# Diffusive limit of the ionisation exponent: a wrong energy balance and its repair

## 1. Model and conventions

- Non-degenerate holes of charge $q>0$ and mass $m$ move in an isotropic parabolic band, in a steady uniform field of magnitude $E$. Their kinetic energy is $\varepsilon$, their speed $v=\sqrt{2\varepsilon/m}$, their density of states $g\propto\varepsilon^{1/2}$.
- The phonons have one energy $\hbar\omega$. At lattice temperature $T$ their occupation is $n\equiv n_{\rm ph}=1/(e^{\hbar\omega/kT}-1)$.
- Holes above a threshold $\varepsilon_{\rm th}$ ionise at a constant rate $\nu$, assumed too small to alter the distribution. The ionisation coefficient $\alpha$ is the number of ionisations per hole per unit drift length.
- Each collision randomises the direction of motion, at a rate proportional to the density of final states.

For $\varepsilon\gg\hbar\omega$ the emission rate, absorption rate and mean free path are

$$r_{\rm em}=(n+1)\frac{v}{\lambda_0},\qquad r_{\rm abs}=n\frac{v}{\lambda_0},\qquad \lambda=\frac{v}{r_{\rm em}+r_{\rm abs}}=\frac{\lambda_0}{2n+1}.\tag{1}$$

Thus $\lambda$ counts both kinds of collision and is independent of energy; $\lambda_0$ is its value at $n=0$.

**Drift.** Write the distribution as $f=f_0(\varepsilon)+f_1(\varepsilon)\cos\theta$, with $\theta$ measured from the field and $|f_1|\ll f_0$. The $\cos\theta$ part of the Boltzmann equation is $qEvf_0'=-vf_1/\lambda$, so $f_1=-qE\lambda f_0'$. Take $f_0\propto e^{-\varepsilon/kT_e}$, a form derived in section 5, with carrier temperature $T_e$. The angular mean of $\cos^2\theta$ is $1/3$, so the drift velocity is

$$v_d=\frac{qE\lambda\langle v\rangle}{3kT_e},\qquad \langle v\rangle=\sqrt{\frac{8kT_e}{\pi m}}.\tag{2}$$

**Ionisation.** Define the exponent $S=\varepsilon_{\rm th}/kT_e$. For $S\gg1$ the fraction of holes above threshold is

$$\frac{2}{\sqrt\pi}\int_S^\infty y^{1/2}e^{-y}\,dy\simeq2\sqrt{\frac S\pi}\,e^{-S}.$$

Multiply by $\nu$ and divide by $v_d$:

$$\alpha\simeq\frac{3\nu}{qE\lambda}\sqrt{\frac{m\varepsilon_{\rm th}}{2}}\;e^{-S}.\tag{3}$$

The prefactor contains no $T_e$. An error in $T_e$ therefore reaches $\alpha$ through $S$.

## 2. The wrong attempt

**This section is wrong.** The subscript w marks its results.

The field supplies each hole with the power

$$P_{\rm in}=qEv_d=\frac{(qE)^2\lambda\langle v\rangle}{3kT_e}.$$

Each emission removes $\hbar\omega$, so the attempt takes the loss to be

$$P_{\rm w}=\hbar\omega\langle r_{\rm em}\rangle=\frac{n+1}{2n+1}\,\frac{\hbar\omega\langle v\rangle}{\lambda}.\tag{W1}$$

Set $P_{\rm in}=P_{\rm w}$. The mean speed cancels:

$$kT_{\rm w}=\frac{2n+1}{n+1}\,\frac{(qE\lambda)^2}{3\hbar\omega}.\tag{W2}$$

The exponent in (3) becomes

$$S_{\rm w}=\frac{n+1}{2n+1}\,\frac{3\hbar\omega\,\varepsilon_{\rm th}}{(qE\lambda)^2}.\tag{W3}$$

## 3. The symptom

Switch off the field and test the loss law against equilibrium.

Collisions make a hole walk along the energy axis in steps of $\pm\hbar\omega$. Let $W$ be the mean loss per collision of a fast hole. For small steps the upward flux is a drift term plus a diffusion term (derived in section 5):

$$J_{\rm ph}=-\frac{gv}{\lambda}\left[Wf_0+\frac{(\hbar\omega)^2}{2}f_0'\right].\tag{4}$$

At $E=0$ this flux vanishes, so $kT_e=(\hbar\omega)^2/2W$. For $kT\gg\hbar\omega$ the steps are small on the thermal scale, and the result must be $T_e=T$.

Line (W1) means $W_{\rm w}=\hbar\omega\,(n+1)/(2n+1)$. It gives

$$kT_e\big|_{E=0}=\frac{2n+1}{n+1}\,\frac{\hbar\omega}{2}\;\longrightarrow\;\hbar\omega\qquad(n\to\infty).$$

However hot the lattice, the holes stay below $\hbar\omega/k$. At $kT/\hbar\omega$ = 10 the attempt predicts $T_e/T$ = 0.0952. Holes that settle colder than the lattice with no field applied contradict thermal equilibrium.

## 4. The faulty line

The fault is (W1). It replaces the net loss by the full emission rate times $\hbar\omega$, and so omits the energy that absorption returns.

In the factor $n+1$, the stimulated part $n$ is cancelled by absorption. With the rates (1),

$$P=\hbar\omega\langle r_{\rm em}-r_{\rm abs}\rangle=\frac{\hbar\omega\langle v\rangle}{\lambda_0},\qquad W=\frac{\hbar\omega}{2n+1}.\tag{5}$$

The **sum** of the rates relaxes momentum; their **difference** relaxes energy. The attempt overstates the loss by the factor $n+1$.

## 5. The mended derivation

**Phonon flux.** Collisions connect pairs of levels $\hbar\omega$ apart. The pairs that straddle $\varepsilon$ have midpoints in an interval of width $\hbar\omega$. Count downward and upward jumps, representing all these pairs by the central one. For $\varepsilon\gg\hbar\omega$ and slowly varying $f_0$,

$$J_{\rm ph}=-\frac{gv\,\hbar\omega}{\lambda_0}\left[(n+1)f_0\!\left(\varepsilon+\tfrac12\hbar\omega\right)-nf_0\!\left(\varepsilon-\tfrac12\hbar\omega\right)\right].$$

To first order in the step, the bracket is $f_0+(n+\tfrac12)\hbar\omega f_0'$. With $\lambda_0=(2n+1)\lambda$ this is (4), with the $W$ of (5).

**Field flux.** The field changes the energy at the rate $qEv\cos\theta$. Averaging over directions gives

$$J_E=\tfrac13\,gv\,qEf_1=-\frac{gv}{\lambda}\,\frac{(qE\lambda)^2}{3}f_0'.$$

**Steady state.** The total flux is independent of energy. No holes cross $\varepsilon=0$, so it is zero:

$$\left[\frac{(qE\lambda)^2}{3}+\frac{(\hbar\omega)^2}{2}\right]f_0'+\frac{\hbar\omega}{2n+1}f_0=0.$$

The coefficients are constant because $\lambda$ is. Hence $f_0\propto e^{-\varepsilon/kT_e}$, with

$$kT_e=(2n+1)\left[\frac{(qE\lambda)^2}{3\hbar\omega}+\frac{\hbar\omega}{2}\right].\tag{6}$$

**Equilibrium test.** At $E=0$, $kT_e=\tfrac12\hbar\omega\coth(\hbar\omega/2kT)$, which tends to $kT$ for $kT\gg\hbar\omega$. At $kT/\hbar\omega$ = 10, $T_e/T$ is now 1.0008.

**High field.** The second term of (6) is $\tfrac32(\hbar\omega/qE\lambda)^2$ times the first. Drop it for $qE\lambda\gg\hbar\omega$:

$$\boxed{kT_e=(2n+1)\frac{(qE\lambda)^2}{3\hbar\omega}}\tag{7}$$

The balance $P_{\rm in}=P$ gives the same result. Insert (7) in (3):

$$\boxed{\alpha\propto\frac1E\exp\left[-\left(\frac{E_0}{E}\right)^2\right],\qquad E_0=\frac{1}{q\lambda}\sqrt{\frac{3\hbar\omega\,\varepsilon_{\rm th}}{2n+1}}}\tag{8}$$

**Range of validity.** Besides the model of section 1, the premises were:

- small energy steps, $\hbar\omega\ll kT_e$;
- weak anisotropy, $f_1/f_0=qE\lambda/kT_e\ll1$;
- high field, $qE\lambda\gg\hbar\omega$;
- a threshold in the tail, $S\gg1$.

## 6. Size of the error: GaN holes with a shorter mean free path

Compare (W2) and (W3) with (7):

$$T_{\rm w}=\frac{T_e}{n+1},\qquad S_{\rm w}=(n+1)S,\qquad \ln\frac{\alpha}{\alpha_{\rm w}}=nS=\frac{3n(2n+1)\hbar\omega\,\varepsilon_{\rm th}}{(qE\lambda_0)^2}.\tag{9}$$

The attempt has the correct $1/E^2$ form of the exponent and the correct limit $n\to0$. Neither check exposes it.

The parameters are as follows.

- The compiled band gap of GaN at room temperature is 3.44 eV (Wing 2021). The threshold is assumed to be 1.5 times this gap, 5.16 eV, at both temperatures below.
- The compiled Debye temperature is $\theta_D$ = 600 K (Ioffe Institute). The effective phonon energy is assumed to be $k\theta_D$ = 51.7 meV.
- The holes have an assumed $\lambda_0$ of 1.5 nm. A reference carrier has an assumed $\lambda_0$ of 2 nm.
- The field is 2.5 MV/cm.

The entries follow from the leading-order formulas (7) to (9). They rest on these assumptions and are results of the model.

| Quantity | Reference | Holes | Holes, hotter lattice |
|---|---|---|---|
| $T$ (K) | 300 | 300 | 400 |
| $n$ | 0.157 | 0.157 | 0.287 |
| $\lambda$ (nm) | 1.52 | 1.14 | 0.953 |
| $qE\lambda/kT_e$ | 0.31 | 0.41 | 0.41 |
| $\hbar\omega/qE\lambda$ | 0.14 | 0.18 | 0.22 |
| $kT_e$ (eV) | 1.23 | 0.690 | 0.576 |
| $kT_{\rm w}$ (eV), wrong | 1.06 | 0.597 | 0.447 |
| $E_0$ (MV/cm) | 5.13 | 6.83 | 7.48 |
| $S$ | 4.20 | 7.47 | 8.96 |
| $S_{\rm w}$, wrong | 4.86 | 8.64 | 11.5 |
| $\alpha/\alpha_{\rm w}$ | 1.9 | 3.2 | 13 |

- **Exponent.** Its relative error is $n$, independent of field and mean free path. At 300 K it is too large by 15.7 %. With an assumed phonon energy of 90 meV instead, the excess would be 3.2 %.
- **Mean free path.** The logarithmic error $nS$ scales as $\lambda_0^{-2}$. The shorter path multiplies it by 1.78. The attempt underestimates $\alpha$ by a factor of 3.2 for the holes, against 1.9 for the reference carrier.
- **Temperature.** At fixed $\lambda_0$ the logarithmic error grows as $n(2n+1)$. At 400 K the attempt underestimates the hole coefficient by a factor of 13.

Equation (9) gives the error factor $\alpha/\alpha_{\rm w}=e^{nS}$, plotted here against lattice temperature at $E$ = 2.5 MV/cm, with $\hbar\omega$ and $\varepsilon_{\rm th}$ held fixed, for the holes ($\lambda_0$ = 1.5 nm) and the reference carrier ($\lambda_0$ = 2 nm). In a cold lattice there are almost no phonons to absorb, so both curves approach 1 and the fault stays hidden. As the lattice warms, the omitted absorption makes the factor rise steeply, and faster for the shorter mean free path.

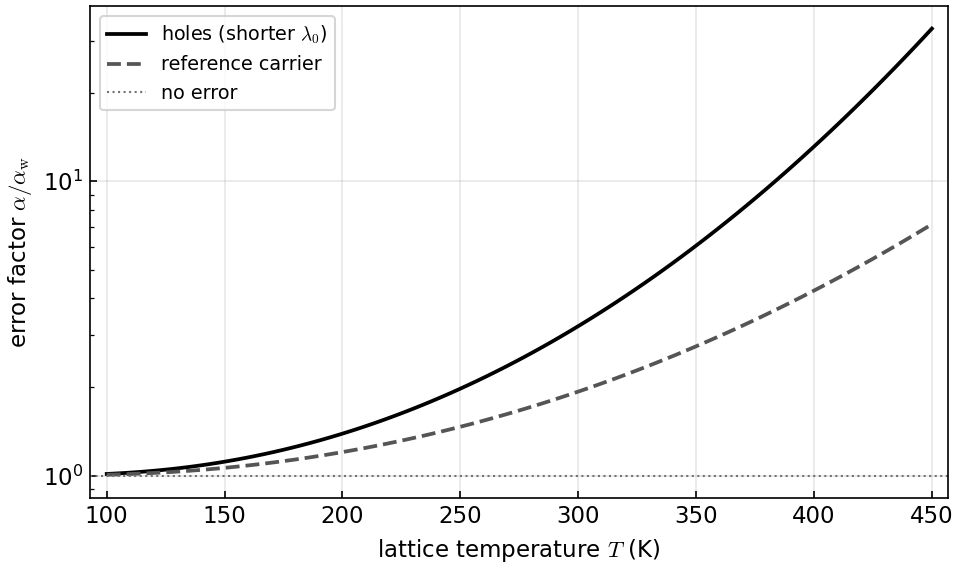

